# Levels between two electrodes: why two image terms are not enough

## Model and conventions

- Stack: metal / insulator / metal, both metals at zero potential, flat bands. Plates: perfect conductors at $x=0$ and $x=L$, unbounded sideways.
- Insulator: uniform, permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Assumed values: $L=$ 2 nm, $\varepsilon_r=$ 4.
- A point defect sits at $x=z$, with $u=z/L$ and $0<u<1$. Its charge is $0$, $+e$ or $-e$. The neutral state is taken to have no interaction with the plates.
- $W$: energy of a charge $q=\pm e$ due to the plates, relative to the same charge in an unbounded insulator.
- Total energies of the defect: $E_0,E_+,E_-$. Electron energies are counted from the Fermi level of the plates, held fixed relative to the insulator's band edges.
- Occupied level $\epsilon_o=E_0-E_+$, empty level $\epsilon_e=E_--E_0$, gap $G=\epsilon_e-\epsilon_o$.

The plates add $W$ to $E_+$ and to $E_-$, and nothing to $E_0$. Hence

$$\Delta\epsilon_o=-W,\qquad \Delta\epsilon_e=+W,\qquad \Delta G=2W .$$

With $W<0$ the occupied level rises, the empty level falls, and the gap shrinks by $2|W|$. What remains is to find $W$.

## Attempt (WRONG)

**Step 1.** One plate at distance $z$: image $-q$ at distance $2z$ from the charge. Its potential at the charge is $-q/(8\pi\varepsilon z)$.

**Step 2.** Build the charge up from $0$ to $q$. The image potential grows in proportion, which gives a factor $1/2$; charge flowing onto plates at zero potential costs nothing:

$$W_1(z)=-\frac{q^2}{16\pi\varepsilon z}.$$

**Step 3.** Two plates, so add two such terms:

$$W_{\rm wrong}=-\frac{e^2}{16\pi\varepsilon}\left(\frac1z+\frac1{L-z}\right).$$

**Wrong answer.** At the centre $W_{\rm wrong}=-e^2/(4\pi\varepsilon L)$, and the gap shrinks by 360 meV.

## Symptom

Test the boundary condition at the point $x=0$ of the left plate directly opposite the charge.

- The charge at $z$ and its image at $-z$ cancel there.
- The other image, $-q$ at $2L-z$, does not cancel. It leaves

$$\phi(0)=-\frac{q}{4\pi\varepsilon(2L-z)} .$$

For $q=+e$ at the centre this is −0.120 V on a plate that is held at zero. The attempt has solved a different electrostatic problem.

## Faulty line

Step 3. Steps 1 and 2 hold for one plate. Each image repairs its own plate and spoils the other, so each image needs an image in turn.

## Mended derivation

**Images.** Reflection in the left plate takes $x\to-x$, in the right plate $x\to2L-x$; each flips the sign of the charge. Two successive reflections shift a charge by $\pm2L$ and keep its sign. Repetition gives, for all integers $n$,

$$+q\ \text{at}\ 2nL+z,\qquad -q\ \text{at}\ 2nL-z .$$

**Boundary check.** Keep $|n|\le N$.

- Left plate: every charge has its mirror partner in the set, so the potential is zero.
- Right plate: two charges lack partners, $+q$ at $-2NL+z$ and $-q$ at $-2NL-z$. Their potential on the plate vanishes as $N\to\infty$.

The original charge is the one member of the set between the plates. By the uniqueness theorem, with the potential vanishing far away sideways, the set gives the field there.

**Energy.** Distances from the original charge:

- $-q$ at $2z$;
- for each $n\ge1$, two charges $+q$ at $2nL$;
- for each $n\ge1$, charges $-q$ at $2nL-2z$ and $2nL+2z$.

With the factor $1/2$ from Step 2 and $P=e^2/(16\pi\varepsilon L)$,

$$W=P\left[-\frac1u+\sum_{n=1}^{\infty}\left(\frac2n-\frac1{n-u}-\frac1{n+u}\right)\right].$$

**Sum.** The digamma function obeys

$$\psi(1+x)=-\gamma+\sum_{n\ge1}\left(\frac1n-\frac1{n+x}\right),\qquad \psi(1+u)=\psi(u)+\frac1u .$$

Use the series at $x=u$ and $x=-u$. The terms $\pm1/u$ cancel:

$$\boxed{W=\frac{e^2}{16\pi\varepsilon L}\left[2\gamma+\psi\!\left(\frac zL\right)+\psi\!\left(1-\frac zL\right)\right]}$$

**Centre.** $\psi(1/2)=-\gamma-2\ln2$, so

$$W=-\frac{e^2\ln2}{4\pi\varepsilon L}.$$

**Near one plate.** Combine the three fractions in the sum:

$$W=P\left[-\frac1u-2u^2\sum_{n\ge1}\frac1{n(n^2-u^2)}\right].$$

For $u\to0$ the first term dominates and $W\to-e^2/(16\pi\varepsilon z)$. The far plate enters the bracket at order $u^2$. The wrong sum instead adds $-1/(1-u)$, which tends to $-1$.

## Check without images

Fourier transform along the plates, with wavenumber $k$. The potential obeys

$$\phi_k''-k^2\phi_k=-\frac q\varepsilon\,\delta(x-z),\qquad \phi_k(0)=\phi_k(L)=0 .$$

Matching the value and the slope jump at $x=z$ gives

$$\phi_k(z)=\frac{q}{\varepsilon k}\,\frac{\sinh kz\,\sinh k(L-z)}{\sinh kL}.$$

Subtract the value without plates, $q/(2\varepsilon k)$, integrate over $k\,dk/2\pi$, multiply by $q/2$, and set $t=kL$:

$$W=\frac{e^2}{4\pi\varepsilon L}\int_0^\infty\left[\frac{\sinh ut\,\sinh(1-u)t}{\sinh t}-\frac12\right]dt .$$

At $u=1/2$ the integrand is $-1/(e^t+1)$ and the integral is $-\ln2$, as above.

## Size of the error

Subtract the wrong result from the right one:

$$W-W_{\rm wrong}=P\,D(u),\qquad D(u)=2\gamma+\psi(1+u)+\psi(2-u).$$

As a series,

$$D(u)=\sum_{n\ge1}\left(\frac1n-\frac1{n+u}+\frac1n-\frac1{n+1-u}\right).$$

- Each term is positive for $0<u<1$: the wrong sum overstates $|W|$ at every position.
- $D$ is concave and symmetric about $u=1/2$. It therefore rises from its limit $1$ at either plate to $4(1-\ln2)=$ 1.23 at the centre.
- The error of each level thus stays between $P$ and $4(1-\ln2)P$, wherever the defect sits.

The energy of the charge due to the plates is plotted against the defect position $z$, for $L=$ 2 nm and $\varepsilon_r=$ 4, from the full set of images, from the wrong sum and from the nearest plate alone. The wrong sum runs below $W$ by a nearly constant amount. The nearest plate alone lies above $W$ and approaches it towards either plate.

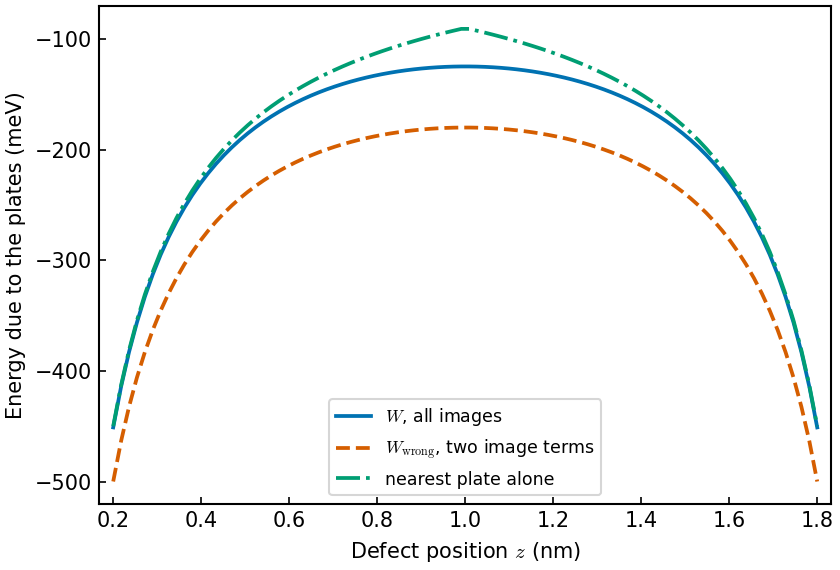

For the model stack $P=$ 45.0 meV. Take the centre and a second, assumed position $z=$ 0.3 nm:

| Quantity | centre | near left plate |
|---|---|---|
| $W_{\rm wrong}$ (meV) | −180 | −353 |
| $W$ (meV) | −125 | −302 |
| nearest plate alone, $W_1$ (meV) | −90.0 | −300 |
| gap reduction, wrong (meV) | 360 | 706 |
| gap reduction, right (meV) | 250 | 605 |
| error of the gap reduction (meV) | 110 | 101 |

- At the centre the wrong reduction is too large by the factor $1/\ln2=$ 1.44, whatever $L$ and $\varepsilon_r$ are.
- At the second position the nearest plate alone comes closer to $W$ than the sum of two single-plate terms does.
- Consequence for tunnelling through the defect: let the occupied level lie below and the empty level above the Fermi level in both calculations. The wrong sum then places each level too close to the Fermi level, at the centre by 55.2 meV.